# Leading error of Matthiessen's rule in a degenerate two-dimensional electron gas

Matthiessen's rule builds the mobility of an electron gas from the mobilities that its scattering mechanisms would give one at a time. For two mechanisms with relaxation times $\tau_1(E)$ and $\tau_2(E)$ it overestimates the mobility by the relative amount

$$
\delta\simeq p(1-p)(r_1-r_2)^2\,\frac{\pi^2}{3}\left(\frac{k_BT}{E_F}\right)^2 ,
$$

where $r_i$ is the logarithmic slope of $\tau_i$ at the Fermi energy and $p$ is the share of mechanism 1 in the scattering rate there. The derivation rests on an identity for the error that holds at every temperature, followed by an expansion in $k_BT/E_F$.

## Premises and conventions

1. The electrons occupy one isotropic parabolic subband of mass $m$ with spin degeneracy two. The energy $E=\hbar^2k^2/2m$ is measured from the subband edge. The density of states per unit area is $D=m/(\pi\hbar^2)$.
2. The sheet density $n$ is fixed, and $E_F=n/D=\pi\hbar^2n/m$. The elementary charge $e$ is positive.
3. Both mechanisms are elastic and isotropic in the plane, each has a momentum relaxation time, and their rates add at each energy:
$$\frac1{\tau(E)}=\frac1{\tau_1(E)}+\frac1{\tau_2(E)} .$$
4. Each $\tau_i$ is positive, three times continuously differentiable near $E_F$, and bounded by a power of $E$ at high energy. The product $E\tau_i$ is integrable at $E=0$. The functions $\tau_i(E)$ are held fixed when one mechanism is considered alone.
5. The gas is degenerate: $t\equiv k_BT/E_F\ll1$.

## Mobility as an energy average

In a weak field $F$ along $x$, the linearised Boltzmann equation for charge $-e$ gives the change of occupation

$$
\delta f=eF\tau v_x\frac{\partial f}{\partial E},
$$

where $f$ on the right is the Fermi function with chemical potential $\zeta$. The current density is the sum of $-ev_x\,\delta f$ over states. Isotropy replaces $v_x^2$ by $v^2/2=E/m$, so the conductivity is

$$
\sigma=\frac{e^2D}{m}\int_0^\infty E\,\tau(E)\left(-\frac{\partial f}{\partial E}\right)dE .
$$

Integration by parts gives the density with the same kernel:

$$
n=D\int_0^\infty f\,dE=D\int_0^\infty E\left(-\frac{\partial f}{\partial E}\right)dE .
$$

The boundary term $Ef$ vanishes at both ends. With $\sigma=ne\mu$ the mobility becomes

$$
\mu=\frac em\langle\tau\rangle,\qquad
\langle A\rangle=\frac{\int_0^\infty A\,E\,(-\partial f/\partial E)\,dE}{\int_0^\infty E\,(-\partial f/\partial E)\,dE} .
$$

Mechanism $i$ alone gives $\mu_i=(e/m)\langle\tau_i\rangle$. Matthiessen's rule then reads

$$
\frac1{\mu_M}=\frac1{\mu_1}+\frac1{\mu_2},\qquad
\mu_M=\frac em\tau_M,\qquad
\tau_M=\frac{\langle\tau_1\rangle\langle\tau_2\rangle}{\langle\tau_1\rangle+\langle\tau_2\rangle} .
$$

The relative error of the rule is $\delta=(\mu_M-\mu)/\mu=(\tau_M-\langle\tau\rangle)/\langle\tau\rangle$.

## An identity for the error

Define the weight

$$
P=\frac{\langle\tau_2\rangle}{\langle\tau_1\rangle+\langle\tau_2\rangle},
$$

which does not depend on energy. Two facts are needed. First, insertion of $P$ gives

$$
P^2\langle\tau_1\rangle+(1-P)^2\langle\tau_2\rangle
=\frac{\langle\tau_1\rangle\langle\tau_2\rangle\left(\langle\tau_2\rangle+\langle\tau_1\rangle\right)}{\left(\langle\tau_1\rangle+\langle\tau_2\rangle\right)^2}=\tau_M .
$$

Second, at each energy $\tau=\tau_1\tau_2/(\tau_1+\tau_2)$, and therefore

$$
P^2\tau_1+(1-P)^2\tau_2-\tau
=\frac{P^2\tau_1^2+(1-P)^2\tau_2^2+\left[P^2+(1-P)^2-1\right]\tau_1\tau_2}{\tau_1+\tau_2} .
$$

The square bracket equals $-2P(1-P)$, so the numerator is a perfect square. Averaging over energy and using the first fact yields

$$
\tau_M-\langle\tau\rangle=\left\langle\frac{\left[P\tau_1-(1-P)\tau_2\right]^2}{\tau_1+\tau_2}\right\rangle .
$$

No expansion in temperature has been made. The right side cannot be negative, so under premises 1 to 4 the rule never underestimates the mobility. It is correct when $\tau_1/\tau_2$ is the same at all energies, because $P\tau_1=(1-P)\tau_2$ then holds throughout.

## Thermal moments

The density integral gives $n=Dk_BT\ln(1+e^{\zeta/k_BT})$, which is solved by

$$
\zeta=E_F+k_BT\ln\left(1-e^{-E_F/k_BT}\right) .
$$

The difference between $\zeta$ and $E_F$ is exponentially small in $1/t$ and contributes to no power of $t$. The same holds for replacing the lower limit of the thermal integrals by $-\infty$. Let $y=(E-E_F)/k_BT$ and

$$
\eta=\frac{E-E_F}{E_F}=ty .
$$

Up to exponentially small terms, the average is

$$
\langle A\rangle=\int_{-\infty}^{\infty}A\,(1+ty)\,w(y)\,dy,\qquad w(y)=\frac1{4\cosh^2(y/2)} .
$$

The kernel $w$ is even and has unit area. Its second moment follows from $w=\sum_{j\ge1}(-1)^{j-1}j\,e^{-jy}$ for $y>0$:

$$
\int_{-\infty}^{\infty}y^2w\,dy
=2\sum_{j=1}^{\infty}(-1)^{j-1}j\,\frac{2}{j^3}
=4\sum_{j=1}^{\infty}\frac{(-1)^{j-1}}{j^2}=\frac{\pi^2}{3} .
$$

Since odd moments of $w$ vanish,

$$
\langle\eta\rangle=\frac{\pi^2}{3}t^2,\qquad
\langle\eta^2\rangle=\frac{\pi^2}{3}t^2,\qquad
\langle\eta^3\rangle=O(t^4),\qquad \langle\eta^4\rangle=O(t^4) .
$$

The first moment is not zero because the factor $E$ in the average favours the faster electrons.

## Expansion of the identity

Let $\tau_{iF}=\tau_i(E_F)$ and $\tau_F=\tau(E_F)$. The local exponents are

$$
r_i=\left.\frac{d\ln\tau_i}{d\ln E}\right|_{E_F},\qquad
\tau_i=\tau_{iF}\left[1+r_i\eta+O(\eta^2)\right] .
$$

The share of mechanism 1 in the rate at the Fermi energy is

$$
p=\frac{1/\tau_{1F}}{1/\tau_{1F}+1/\tau_{2F}}=\frac{\tau_F}{\tau_{1F}}=\frac{\tau_{2F}}{\tau_{1F}+\tau_{2F}} .
$$

The moments give $\langle\tau_i\rangle=\tau_{iF}[1+O(t^2)]$, and hence $P=p+O(t^2)$. Because $p\,\tau_{1F}=(1-p)\,\tau_{2F}=\tau_F$, the constant terms in the numerator of the identity cancel to this order:

$$
P\tau_1-(1-P)\tau_2=\tau_F\left[(r_1-r_2)\eta+O(\eta^2)+O(t^2)\right] .
$$

The denominator at the Fermi energy is

$$
\tau_{1F}+\tau_{2F}=\tau_F\left(\frac1p+\frac1{1-p}\right)=\frac{\tau_F}{p(1-p)} .
$$

Its variation with energy multiplies the integrand by $1+O(\eta)$. The leading term of the integrand is therefore $\tau_F\,p(1-p)(r_1-r_2)^2\eta^2$. The corrections are of the types $\eta^3$, $t^2\eta$, $\eta^4$, $t^2\eta^2$ and $t^4$, and the moments make each of them average to $O(t^4)$. Energies at a fixed relative distance from $E_F$ contribute exponentially little, since the integrand is bounded by $P^2\tau_1+(1-P)^2\tau_2$. Thus

$$
\tau_M-\langle\tau\rangle=\tau_F\,p(1-p)(r_1-r_2)^2\,\frac{\pi^2}{3}t^2+O(t^4) .
$$

Division by $\langle\tau\rangle=\tau_F[1+O(t^2)]$ leaves the leading term unchanged:

$$
\boxed{\;\delta=p(1-p)(r_1-r_2)^2\,\frac{\pi^2}{3}\left(\frac{k_BT}{E_F}\right)^2+O\!\left[\left(\frac{k_BT}{E_F}\right)^4\right]\;}
$$

Second derivatives of $\tau_i$ do not enter the leading term. The relaxation times need not be power laws: their slopes at $E_F$ suffice. At fixed exponents and temperature the leading error is largest for $p=1/2$.

## Check by separate expansion

For pure powers $\tau_i=\tau_{iF}(E/E_F)^{r_i}$, the two mobilities can be expanded separately. Define

$$
\bar r=pr_1+(1-p)r_2,\qquad \overline{r^2}=pr_1^2+(1-p)r_2^2 .
$$

With $x=E/E_F$, the function $x\,\tau/\tau_F=x/[p\,x^{-r_1}+(1-p)x^{-r_2}]$ has the second derivative $\bar r+2\bar r^2-\overline{r^2}$ at $x=1$. Half of this derivative times the second moment gives

$$
\frac{\langle\tau\rangle}{\tau_F}=1+\frac{\pi^2}{6}t^2\left(\bar r+2\bar r^2-\overline{r^2}\right)+O(t^4) .
$$

For one mechanism the second derivative of $x^{1+r_i}$ is $r_i(r_i+1)$. Adding the reciprocals of the averaged times with weights $p$ and $1-p$ gives

$$
\frac{\tau_M}{\tau_F}=1+\frac{\pi^2}{6}t^2\left(\bar r+\overline{r^2}\right)+O(t^4) .
$$

The difference is $(\pi^2/3)t^2(\overline{r^2}-\bar r^2)$. Since $\overline{r^2}-\bar r^2=p(1-p)(r_1-r_2)^2$, this is the boxed result. The error is thus proportional to the variance of the exponents, weighted by the scattering rates.

## Exponents for short-range and background charge scattering

Consider a model of the gas at an InAlN/GaN interface. The electrons form a sheet of zero thickness at $z=0$, and one dielectric permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ applies on both sides. Scatterers are placed at random and treated by the golden rule. If $W(q)$ is the squared matrix element summed over the scatterers per unit area, then

$$
\frac1{\tau}=\frac{m}{\pi\hbar^3}\int_0^\pi(1-\cos\theta)\,W(q)\,d\theta,\qquad q=2k\sin\frac\theta2 .
$$

**Mechanism 1: short-range scattering.** An unscreened contact potential has a $W$ independent of $q$. The angular integral is then $\pi W$ and the rate $mW/\hbar^3$ is independent of energy. Hence $r_1=0$.

**Mechanism 2: background charge.** Single charges of uniform volume density $N_b$ fill the GaN half-space. At distance $z$ from the sheet, the bare potential energy has the magnitude $e^2e^{-qz}/(2\varepsilon q)$. Take the linear static response of the sheet as $-D$ times the total potential energy, for all $q$ involved. This gives the screened magnitude

$$
V(q,z)=\frac{e^2}{2\varepsilon}\,\frac{e^{-qz}}{q+q_s},\qquad
q_s=\frac{e^2D}{2\varepsilon}=\frac{me^2}{2\pi\varepsilon\hbar^2} .
$$

Summation over the charges uses $\int_0^\infty e^{-2qz}dz=1/(2q)$:

$$
W(q)=N_b\left(\frac{e^2}{2\varepsilon}\right)^2\frac1{2q(q+q_s)^2} .
$$

With $\varphi=\theta/2$ and $\beta=q_s/(2k)$, the angular integral becomes

$$
\int_0^\pi\frac{1-\cos\theta}{q(q+q_s)^2}\,d\theta=\frac{J(\beta)}{2k^3},\qquad
J(\beta)=\int_0^{\pi/2}\frac{\sin\varphi}{(\sin\varphi+\beta)^2}\,d\varphi .
$$

To evaluate $J$ for $0<\beta<1$, start from

$$
I(\beta)=\int_0^{\pi/2}\frac{d\varphi}{\beta+\sin\varphi} .
$$

Replacing $\varphi$ by $\pi/2-\varphi$ and substituting $u=\tan(\varphi/2)$ gives

$$
I=\int_0^1\frac{2\,du}{(1+\beta)-(1-\beta)u^2}=\frac{L}{s},\qquad
L=\operatorname{arcosh}\frac1\beta,\qquad s=\sqrt{1-\beta^2} .
$$

Writing $\sin\varphi=(\sin\varphi+\beta)-\beta$ in $J$ shows that $J=I+\beta I'=d(\beta I)/d\beta$. With $L'=-1/(\beta s)$ this is

$$
J(\beta)=\frac{L}{s^3}-\frac1{s^2} .
$$

The relaxation time is proportional to $k^3/J(\beta)$. Since $k\propto E^{1/2}$ and $\beta\propto E^{-1/2}$, its exponent is

$$
r_2=\frac32+\frac{\beta J'(\beta)}{2J(\beta)}
=\frac32-\frac{1+2\beta^2-3\beta^2L/s}{2\,(sL-s^2)} ,
$$

evaluated at $k=k_F=\sqrt{2\pi n}$. The defining integral of $J$ also shows that $-\beta J'/(2J)$ is a weighted mean of $\beta/(\sin\varphi+\beta)$, which lies between 0 and 1. Therefore $1/2<r_2<3/2$.

## Numerical illustration

Take $n=$ 2 × 10¹³ cm$^{-2}$ and $T=$ 150 K. The model uses an assumed effective mass of 0.2 free-electron masses and an assumed short-range share $p=$ 0.7 of the scattering rate at $E_F$. For $\varepsilon_r$ it takes the static dielectric constant of wurtzite GaN along the $c$ axis, 10.4 (Ioffe Institute, compiled value at 300 K), as an isotropic constant at the temperature of the gas.

The energy scales are $E_F=$ 239 meV and $k_BT=$ 12.9 meV, so that $t=$ 0.0540. The relative difference between $E_F$ and $\zeta$ is 4.9 × 10⁻¹⁰.

The wave numbers are $k_F=$ 1.12 nm$^{-1}$ and $q_s=$ 0.727 nm$^{-1}$. They give $\beta=$ 0.324, $J=$ 1.00 and $r_2=$ 1.12. With $r_1=0$, the leading error is

$$
\delta\simeq p(1-p)\,r_2^2\,\frac{\pi^2}{3}\,t^2 ,
$$

which equals 0.251 %.

The short-range share $p$ is varied in the plot of this leading error, with the density fixed at $n=$ 2 × 10¹³ cm$^{-2}$ and the exponents at $r_1=0$ and $r_2=$ 1.12, for temperatures of 150 K, 100 K and 50 K. Each curve vanishes where one mechanism acts alone and peaks at $p=1/2$, where the leading error at 150 K is 0.299 %. Cooling lowers the whole curve in proportion to $T^2$.

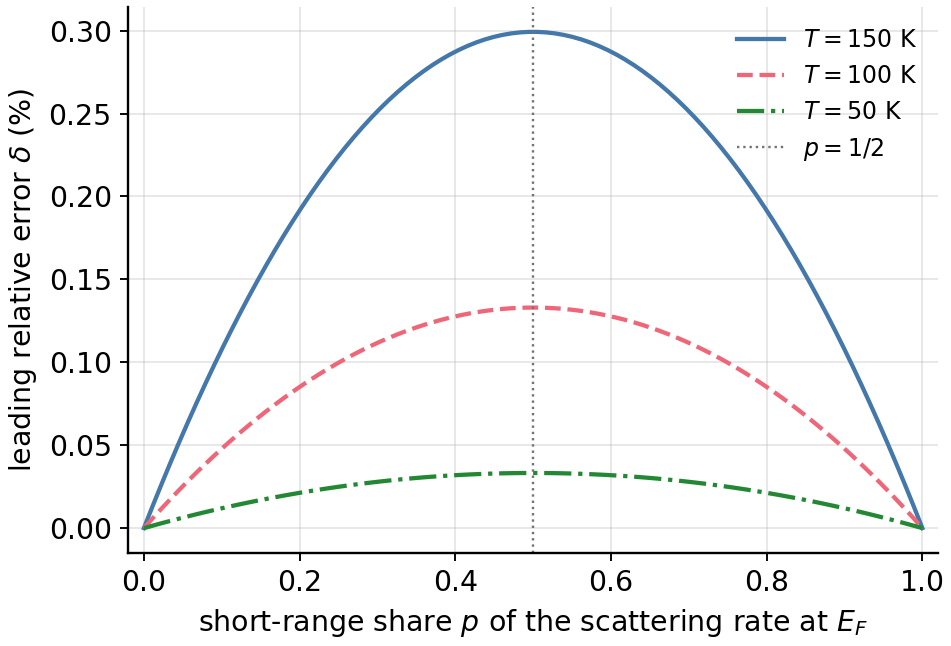

The error can also be computed without expanding in $t$. For this, $\tau_1$ is constant and

$$
\frac{\tau_2(E)}{\tau_2(E_F)}=\left(\frac E{E_F}\right)^{3/2}\frac{J(\beta)}{J\!\left(\beta\sqrt{E_F/E}\right)} ,
$$

with $\beta$ taken at $E_F$. The thermal averages are integrated over $|E-E_F|\le$ 15 $k_BT$ with $\zeta=E_F$. The fraction of $-\partial f/\partial E$ outside this window is 6.1 × 10⁻⁷. The resulting error is 0.246 %, which differs from the leading term by 2.2 % of that term. In this model, Matthiessen's rule therefore overestimates the mobility by 0.25 %.